# Reading the Fermi level from a charge-control plot

In an AlGaN/GaN transistor, the gate voltage $V_g$ sets the density $n_s$ of the electron gas beneath the barrier. The figure shows this relation for a model device at 200 K with a 9.9 nm barrier. The Fermi level $E_F$, counted from the channel's conduction-band edge at the interface, has no axis here, but it can be measured with a ruler.

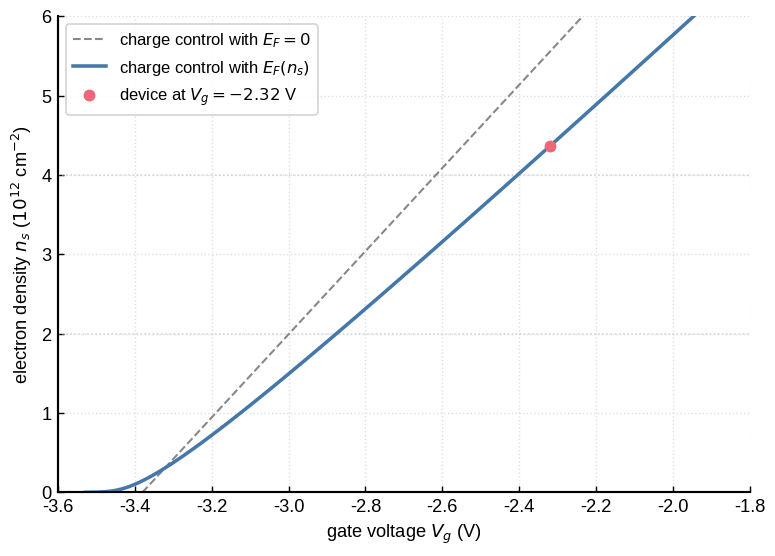

**1. Write the voltage as a sum.** For barrier thickness $d$ and permittivity $\varepsilon$,

$$V_g = V_\text{off} + \frac{q\,d}{\varepsilon}\,n_s + \frac{E_F}{q}$$

where $q$ is the elementary charge and $V_\text{off}$ is the voltage at the foot of the dashed line. The dashed line keeps the first two terms; the blue curve keeps all three.

**2. Measure horizontally.** At equal $n_s$ the first two terms are the same for both curves, so the sideways gap in volts is $E_F$ in electronvolts. Along the grid line at $n_s = 2$ (in units of $10^{12}$ cm$^{-2}$), the dashed line lies at −3.00 V and the blue curve at about −2.88 V. Hence $E_F \approx 0.12$ eV.

Now do the same at the salmon dot: go left from it to the dashed line and take the difference in voltage. Your result should be a little under twice the value at $n_s = 2$, although the density has more than doubled.

**3. Read the sign.** Near the foot the curves cross, and there $E_F = 0$. Electrons are already present at that point, although the lowest quantum level of the well lies above the band edge: they occupy it thermally. Further down, blue lies to the left of dashed, so $E_F$ is negative. Use this tail only qualitatively, because the model includes just two subbands and higher ones would add electrons there.

**4. Turn the growing gap into a length.** From $n_s = 2$ to $n_s = 6$, the dashed line advances by about 0.76 V and the blue curve by about 0.93 V. The dashed advance is what the barrier alone requires, and it is proportional to $d$. The larger blue advance therefore corresponds to a thicker barrier:

$$d_\text{eff} \approx 9.9\ \text{nm} \times \frac{0.93}{0.76} \approx 12\ \text{nm}$$

Raising $E_F$ thus costs as much voltage as about 2 nm of additional barrier, averaged over this interval. The gate capacitance per area, $\varepsilon/d_\text{eff}$, is reduced accordingly, to roughly four fifths of the value for the barrier alone.

**To reuse the method:** horizontal gaps give $E_F$ itself; the change in the gap with density gives its effect on the capacitance.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
